Dear Marta,

The derivatives of a film's effective permittivity tell you how its field energy is shared between the phases and, together with the phases' loss tangents, how much each contributes to a small loss. A capacitor model with one unknown potential shows this in closed form.

\textbf{The model.} Take an on-chip capacitor film made of a low-permittivity oxide matrix (phase 1) and a high-permittivity oxide filler (phase 2). Both are linear and isotropic, with relative permittivities $\varepsilon_1$ and $\varepsilon_2$. A fraction $a$ of the area is a column in which a filler slab lies on a matrix slab; the filler takes a fraction $t$ of the thickness. The rest of the area is matrix. The columns are coupled only through the electrodes, and every field is vertical and uniform within its slab. The volume fractions are $f_2=at$ and $f_1=1-at$.

Let $E_0$ be the voltage divided by the film thickness, and let $u$ be the fraction of the voltage that drops across the filler. The effective permittivity $\varepsilon$ is defined by the stored energy density $\tfrac12\varepsilon_0\varepsilon E_0^2$, where $\varepsilon_0$ is the vacuum permittivity. At fixed voltage, $\varepsilon$ is the minimum over $u$ of
\begin{equation}
Q(u)=a\left[\frac{\varepsilon_2u^2}{t}+\frac{\varepsilon_1(1-u)^2}{1-t}\right]+(1-a)\,\varepsilon_1 .
\end{equation}
Setting $dQ/du=0$ gives $u=t\varepsilon_1/D$ with $D=t\varepsilon_1+(1-t)\varepsilon_2$, and therefore
\begin{equation}
\varepsilon=\frac{a\,\varepsilon_1\varepsilon_2}{D}+(1-a)\,\varepsilon_1 .
\end{equation}
The field is $E_0\varepsilon_1/D$ in the filler, $E_0\varepsilon_2/D$ in the matrix slab beside it, and $E_0$ in the all-matrix column. Differentiating $\varepsilon$ at fixed $a$ and $t$ gives
\begin{equation}
\frac{\partial\varepsilon}{\partial\varepsilon_2}=at\,\frac{\varepsilon_1^2}{D^2},\qquad
\frac{\partial\varepsilon}{\partial\varepsilon_1}=a(1-t)\,\frac{\varepsilon_2^2}{D^2}+(1-a).
\end{equation}
Each right-hand side is the volume-weighted sum of the squared fields in that phase, divided by $E_0^2$.

\textbf{The general statement.} Consider any fixed arrangement of linear isotropic phases between two flat electrodes, with no free charge inside and no flux through the side walls. Write $\langle\cdot\rangle_i$ for the average over phase $i$. Then
\begin{equation}
\varepsilon E_0^2=\min_\phi\sum_i\varepsilon_i f_i\langle|\nabla\phi|^2\rangle_i ,
\end{equation}
where the potential $\phi$ has fixed electrode values. When $\varepsilon_i$ changes, the minimising potential shifts, but this shift does not alter the sum to first order. Only the explicit factor $\varepsilon_i$ contributes:
\begin{equation}
f_i\langle E^2\rangle_i=E_0^2\,\frac{\partial\varepsilon}{\partial\varepsilon_i},\qquad
s_i=\frac{\varepsilon_i f_i\langle E^2\rangle_i}{\varepsilon E_0^2}=\frac{\partial\ln\varepsilon}{\partial\ln\varepsilon_i}.
\end{equation}
Here $s_i$ is the energy share of phase $i$. Multiplying all $\varepsilon_i$ by one factor multiplies $\varepsilon$ by the same factor, so Euler's theorem gives $\sum_i s_i=1$. The model is the case in which $\phi$ has the single free parameter $u$.

The mean fields follow too. Let $E_z$ be the component along the applied field. The electrode values fix its film average at $E_0$. The uniform-field potential has the same electrode values as $\phi$, so stationarity along their difference makes the film average of $\varepsilon(\mathbf r)E_z$ equal to $\varepsilon E_0$, where $\varepsilon(\mathbf r)$ is the local permittivity. For two phases with $\varepsilon_1\neq\varepsilon_2$, these two averages give
\begin{equation}
\langle E_z\rangle_2=E_0\,\frac{\varepsilon-\varepsilon_1}{f_2(\varepsilon_2-\varepsilon_1)} .
\end{equation}
In the model this returns $E_0\varepsilon_1/D$, as it should.

\textbf{Loss.} With time dependence $e^{+i\omega t'}$, where $t'$ is time, replace $\varepsilon_i$ by $\varepsilon_i(1-i\tan\delta_i)$. To first order in the loss tangents,
\begin{equation}
\tan\delta=\sum_i s_i\tan\delta_i ,
\end{equation}
with the shares taken at the real permittivities.

\textbf{Numbers.} I assume $\varepsilon_1=4$, $\varepsilon_2=40$, $a=0.5$, $t=0.6$, $\tan\delta_1=0.002$ and $\tan\delta_2=0.03$. The effective permittivity is then 6.35, and the phases compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & matrix & filler \\
\hline
$f_i$ & 0.700 & 0.300 \\
$\langle E_z\rangle_i/E_0$ & 1.335 & 0.217 \\
$\langle E^2\rangle_i/E_0^2$ & 2.065 & 0.0473 \\
$s_i$ & 0.9107 & 0.0893 \\
$s_i\tan\delta_i$ & 0.00182 & 0.00268 \\
\hline
\end{tabular}
\end{center}

In the matrix, the mean square field exceeds the square of the mean, 1.783, because its two regions carry different fields. The derivative therefore gives the second moment, which the mean field alone does not fix.

The filler's energy share is smaller than its volume fraction, yet it supplies 59.5 per cent of the first-order loss. The sum is $\tan\delta=0.004501$; inserting the complex permittivities directly into the closed form gives 0.004500. Weighting the loss tangents by volume would give 0.01040, more than twice as much.

How does the error of volume weighting depend on the filler's permittivity? The plot shows the first-order loss and its two contributions against $\varepsilon_2$, with $\varepsilon_1=4$, $a=0.5$, $t=0.6$, $\tan\delta_1=0.002$ and $\tan\delta_2=0.03$ held fixed. Volume weighting is right where the two permittivities are equal, at the left edge; as $\varepsilon_2$ rises, the sum falls ever further below it, and the filler's contribution eventually drops below the matrix's.

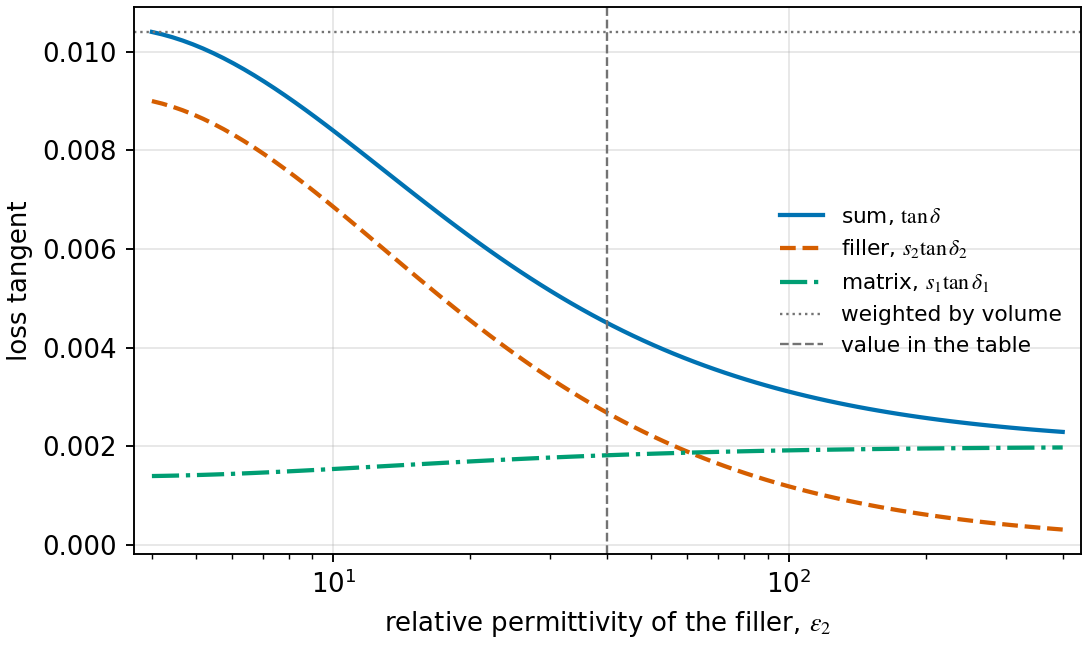

\textbf{A way to read the share.} At fixed geometry the capacitance is proportional to $\varepsilon$. If you can vary $\varepsilon_2$ alone, the slope of $\ln C$ against $\ln\varepsilon_2$ is the filler's energy share. In the model, a rise of 1 per cent in $\varepsilon_2$ gives a slope of 0.0890, against the derivative 0.0893.

Yours,

Jonas